\section*{Conductance steps of a tunnel junction coupled to one resonator mode}

\subsection*{Problem}

A tunnel junction between normal-conducting electrodes is connected in series with an Al SQUID array and a dc voltage source. The array and the capacitance $C$ across the junction form a resonator with the frequency $f_0=\omega_0/2\pi=$ 4 GHz.

The model rests on these premises.
\begin{itemize}
\item The array consists of $N=$ 120 SQUIDs (assumed), each treated as a linear, lossless inductance $L_S=$ 2 nH (assumed). The total inductance is $L=NL_S$, and no other mode is included.
\item The junction has the tunnel resistance $R_T=$ 500 k$\Omega$ (assumed). The densities of states and the tunnel matrix elements do not depend on energy, and tunnelling is treated to lowest order.
\item The mode is in thermal equilibrium before each tunnelling event. The mode and both electrodes have the same temperature $T$.
\end{itemize}

Conventions: $e>0$, $V>0$, $R_K=h/e^2$, and $E>0$ denotes energy passed from the electron to the mode. $I_k$ with an integer index is the modified Bessel function, and $I$ without an index is the current.

Find
\begin{enumerate}
\item[(a)] the coupling constant $\rho$ of the mode and the voltage spacing of the conductance steps;
\item[(b)] $dI/dV$ on the first three plateaus at $T=0$;
\item[(c)] $dI/dV$ at $T=$ 15 mK in the middle of these plateaus and at the step between the first two;
\item[(d)] the current at $V=$ 40 $\mu$V and $T=0$.
\end{enumerate}

\subsection*{Solution: the formulas}

Let $Z_c=\sqrt{L/C}$ be the characteristic impedance of the mode, and let
\begin{equation}
\rho=\frac{\pi Z_c}{R_K}=\frac{e^2}{2C\,\hbar\omega_0},\qquad b=\frac{\hbar\omega_0}{2k_BT}.
\label{rho}
\end{equation}
The probability density that a tunnelling electron gives the energy $E$ to the mode is
\begin{equation}
P(E)=\sum_{k=-\infty}^{\infty}p_k\,\delta(E-k\hbar\omega_0),\qquad
p_k=e^{-\rho\coth b}\,I_k\!\left(\frac{\rho}{\sinh b}\right)e^{kb}.
\label{pe}
\end{equation}
The differential conductance follows from the weights $p_k$ and a thermal step function $s$:
\begin{equation}
R_T\frac{dI}{dV}=\sum_k p_k\left[s\!\left(\frac{eV-k\hbar\omega_0}{k_BT}\right)+s\!\left(\frac{-eV-k\hbar\omega_0}{k_BT}\right)\right],
\label{gt}
\end{equation}
\begin{equation}
s(y)=\frac{d}{dy}\,\frac{y}{1-e^{-y}}=\frac{1-(1+y)e^{-y}}{(1-e^{-y})^2}.
\label{s}
\end{equation}
At $T=0$ the weights are Poissonian, $p_k=e^{-\rho}\rho^k/k!$ for $k\ge0$ and $p_k=0$ for $k<0$. Between the thresholds $eV=k\hbar\omega_0$ the conductance is then
\begin{equation}
R_T\frac{dI}{dV}=e^{-\rho}\sum_{0\le k<eV/\hbar\omega_0}\frac{\rho^k}{k!}.
\label{g0}
\end{equation}

\subsection*{Proof}

\paragraph{1. Tunnelling rates.}
Let $\varphi$ be the deviation of the junction phase from its mean growth $eVt/\hbar$. A forward tunnelling event acts on the mode with the operator $e^{-i\varphi}$, which changes the junction charge by one electron charge. Fermi's golden rule sums over the initial mode states $r$, which have thermal probabilities $w_r$, and over the final states $r'$. The mode enters the rate through
\begin{equation}
P(E)=\sum_{r,r'}w_r\left|\langle r'|e^{-i\varphi}|r\rangle\right|^2\delta(E_{r'}-E_r-E).
\label{def}
\end{equation}
An electron that starts at the energy $\epsilon$ and ends at $\epsilon+x$, each measured from the Fermi level of its own electrode, leaves $eV-x$ for the mode. With the Fermi function $f$, the forward rate is
\begin{equation}
\Gamma(V)=\frac{1}{e^2R_T}\int dx\,B(x)\,P(eV-x),\qquad
B(x)=\int d\epsilon\,f(\epsilon)\,[1-f(\epsilon+x)].
\label{rate}
\end{equation}
The Fermi functions obey
\begin{equation}
f(\epsilon)[1-f(\epsilon+x)]=\frac{f(\epsilon)-f(\epsilon+x)}{1-e^{-x/k_BT}},
\end{equation}
and the integral of $f(\epsilon)-f(\epsilon+x)$ over $\epsilon$ is $x$. Hence
\begin{equation}
B(x)=\frac{x}{1-e^{-x/k_BT}},\qquad B(x)-B(-x)=x.
\label{B}
\end{equation}
The backward event acts with $e^{+i\varphi}$. The mode Hamiltonian given below is even under a joint change of sign of phase and charge, so $P(E)$ is the same and the backward rate is $\Gamma(-V)$. The current is $I=e[\Gamma(V)-\Gamma(-V)]$. Without the mode, $P(E)=\delta(E)$, and Eq.~(\ref{B}) gives $I=V/R_T$, which confirms the prefactor in Eq.~(\ref{rate}).

\paragraph{2. Phase of the mode.}
The mode has the Hamiltonian
\begin{equation}
H=\frac{Q^2}{2C}+\left(\frac{\hbar}{e}\right)^2\frac{\varphi^2}{2L},\qquad[\varphi,Q]=ie.
\end{equation}
This is a harmonic oscillator with $\omega_0=1/\sqrt{LC}$. The flux $\hbar\varphi/e$ has the ground-state variance $\hbar Z_c/2$. Therefore
\begin{equation}
\varphi=\sqrt{\rho}\,(a+a^\dagger),\qquad
\rho=\frac{e^2}{\hbar^2}\,\frac{\hbar Z_c}{2}=\frac{e^2Z_c}{2\hbar}=\frac{\pi Z_c}{R_K}.
\end{equation}
Inserting $Z_c=1/(\omega_0C)$ gives the second form in Eq.~(\ref{rho}).

\paragraph{3. Correlation function.}
Writing the delta function in Eq.~(\ref{def}) as a time integral gives
\begin{equation}
P(E)=\frac{1}{2\pi\hbar}\int_{-\infty}^{\infty}dt\,e^{iEt/\hbar}\left\langle e^{i\varphi(t)}e^{-i\varphi(0)}\right\rangle.
\label{ft}
\end{equation}
The commutator of $\varphi(t)$ and $\varphi(0)$ is a number, and for a thermal oscillator $\langle e^{X}\rangle=e^{\langle X^2\rangle/2}$ holds for every $X$ linear in $a$ and $a^\dagger$. The average in Eq.~(\ref{ft}) is thus $e^{J(t)}$ with $J(t)=\langle\varphi(t)\varphi(0)\rangle-\langle\varphi^2\rangle$. With the mean occupation $n=1/(e^{2b}-1)$,
\begin{equation}
J(t)=\rho\left[(n+1)e^{-i\omega_0t}+n\,e^{i\omega_0t}-(2n+1)\right].
\end{equation}
Since $n+1=e^{b}/(2\sinh b)$, $n=e^{-b}/(2\sinh b)$ and $2n+1=\coth b$,
\begin{equation}
J(t)=\frac{\rho}{2\sinh b}\left(u+\frac1u\right)-\rho\coth b,\qquad u=e^{b-i\omega_0t}.
\end{equation}
The generating function $e^{(z/2)(u+1/u)}=\sum_kI_k(z)u^k$ turns $e^{J(t)}$ into a sum of terms $p_k\,e^{-ik\omega_0t}$. The time integral of each term in Eq.~(\ref{ft}) is $p_k\,\delta(E-k\hbar\omega_0)$. This proves Eq.~(\ref{pe}).

\paragraph{4. Conductance.}
Inserting Eq.~(\ref{pe}) into the rates gives
\begin{equation}
I=\frac{1}{eR_T}\sum_kp_k\left[B(eV-k\hbar\omega_0)-B(-eV-k\hbar\omega_0)\right].
\label{I}
\end{equation}
Differentiation with respect to $V$, with $B'(x)=s(x/k_BT)$, yields Eq.~(\ref{gt}). The second relation in Eq.~(\ref{B}) gives $s(y)+s(-y)=1$, so $s(0)=1/2$.

\paragraph{5. Zero temperature.}
For $T\to0$, $b\to\infty$ and $\rho/\sinh b\to2\rho e^{-b}$. For small $z$ and $k\ge0$, $I_k(z)\to(z/2)^k/k!$, so that $I_k(\rho/\sinh b)\,e^{kb}\to\rho^k/k!$. Because $I_{-k}=I_k$, the weights obey $p_{-k}=e^{-2kb}p_k$, and those with a negative index vanish. At the same time $s$ becomes a unit step at $y=0$. For $V>0$ and $k\ge0$ the second term in Eq.~(\ref{gt}) vanishes, and the first selects $k\hbar\omega_0<eV$. This proves Eq.~(\ref{g0}).

\subsection*{Solution: the numbers}

\paragraph{(a) Coupling and spacing.}
The total inductance is $L=NL_S=$ 240 nH. The resonance condition fixes $C=1/(\omega_0^2L)=$ 6.60 fF, and $Z_c=\omega_0L=$ 6.03 k$\Omega$. With $R_K=$ 25.8 k$\Omega$,
\begin{equation}
\rho=\frac{\pi\times6.03\ \mathrm{k}\Omega}{25.8\ \mathrm{k}\Omega}=0.734.
\end{equation}
The steps are spaced by $V_0=\hbar\omega_0/e=$ 16.5 $\mu$V.

\paragraph{(b) Plateaus at zero temperature.}
The first three weights are $p_0=$ 0.480, $p_1=$ 0.352 and $p_2=$ 0.129. Their partial sums, multiplied by $1/R_T=$ 2.00 $\mu$S, give the plateau conductances.

\begin{center}
\begin{tabular}{cccc}
Voltage range ($\mu$V) & $R_T\,dI/dV$, $T=0$ & $dI/dV$ ($\mu$S), $T=0$ & $R_T\,dI/dV$, mid-plateau, 15 mK\\
\hline
0 to 16.5 & 0.480 & 0.960 & 0.483\\
16.5 to 33.1 & 0.832 & 1.66 & 0.830\\
33.1 to 49.6 & 0.962 & 1.92 & 0.961
\end{tabular}
\end{center}

The step at $V_0$ divided by the height of the first plateau is $p_1/p_0=\rho$. Within the model, two plateau readings therefore determine the impedance through $Z_c=\rho R_K/\pi$, without knowledge of $R_T$.

\paragraph{(c) Finite temperature.}
At 15 mK, $k_BT/e=$ 1.29 $\mu$V and $b=$ 6.40. The sum in Eq.~(\ref{gt}) is taken from $k=-3$ to $k=10$; these weights add up to one within $10^{-8}$. At $eV=\hbar\omega_0/2$, $3\hbar\omega_0/2$ and $5\hbar\omega_0/2$ it gives the last column of the table. Multiplied by $1/R_T$, these values are
\begin{equation}
\frac{dI}{dV}=0.966,\quad 1.66,\quad 1.92\ \ \mu\mathrm{S}.
\end{equation}
Each differs from its zero-temperature plateau by less than one percent.

At the step $eV=\hbar\omega_0$ the term $k=1$ contributes half its weight, because $s(0)=1/2$. The full sum is
\begin{equation}
R_T\frac{dI}{dV}=0.656,\qquad\frac{dI}{dV}=1.31\ \mu\mathrm{S},
\end{equation}
which equals the mean of the two adjacent zero-temperature plateaus within one part in a thousand.

The plot below shows $R_T\,dI/dV$ against the voltage at $T=0$, 15 mK and 50 mK, with $f_0=$ 4 GHz and $\rho=$ 0.734 held fixed. At 15 mK the steps are rounded but the plateaus remain, whereas at 50 mK they merge into a smooth rise.

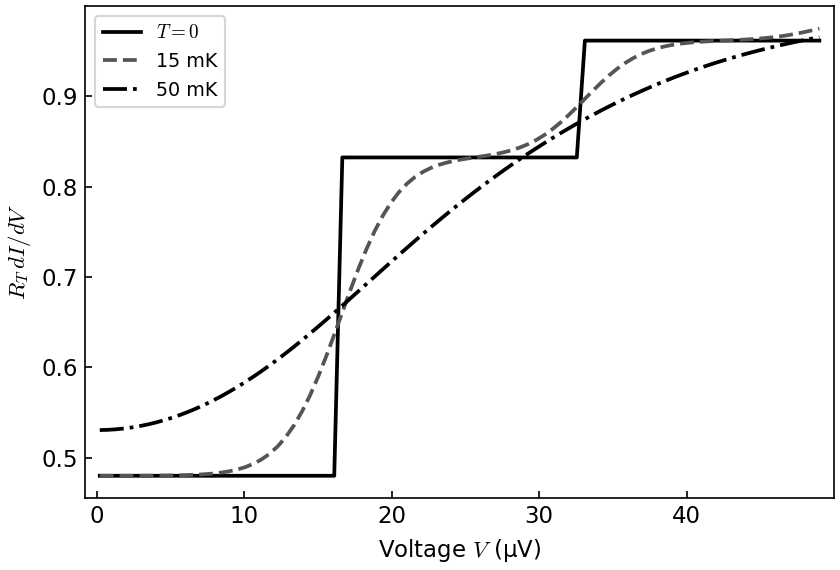

\paragraph{(d) Current.}
For $T\to0$, $B(x)$ becomes $x$ for $x>0$ and zero for $x<0$. The voltage 40 $\mu$V lies between $2V_0$ and $3V_0$, so three terms of Eq.~(\ref{I}) contribute:
\begin{equation}
I=\frac{p_0V+p_1(V-V_0)+p_2(V-2V_0)}{R_T}
=\frac{28.4\ \mu\mathrm{V}}{500\ \mathrm{k}\Omega}
=56.7\ \mathrm{pA}.
\end{equation}
A bound checks this value. Since $\sum_kp_k=1$ and $\sum_kkp_k=\rho$ for the Poisson weights, extending the sum to all $k$ would give $(V-\rho V_0)/R_T=(V-e/2C)/R_T=$ 55.7 pA. The added terms have $kV_0>V$ and are negative, so the current must lie above this value, as it does.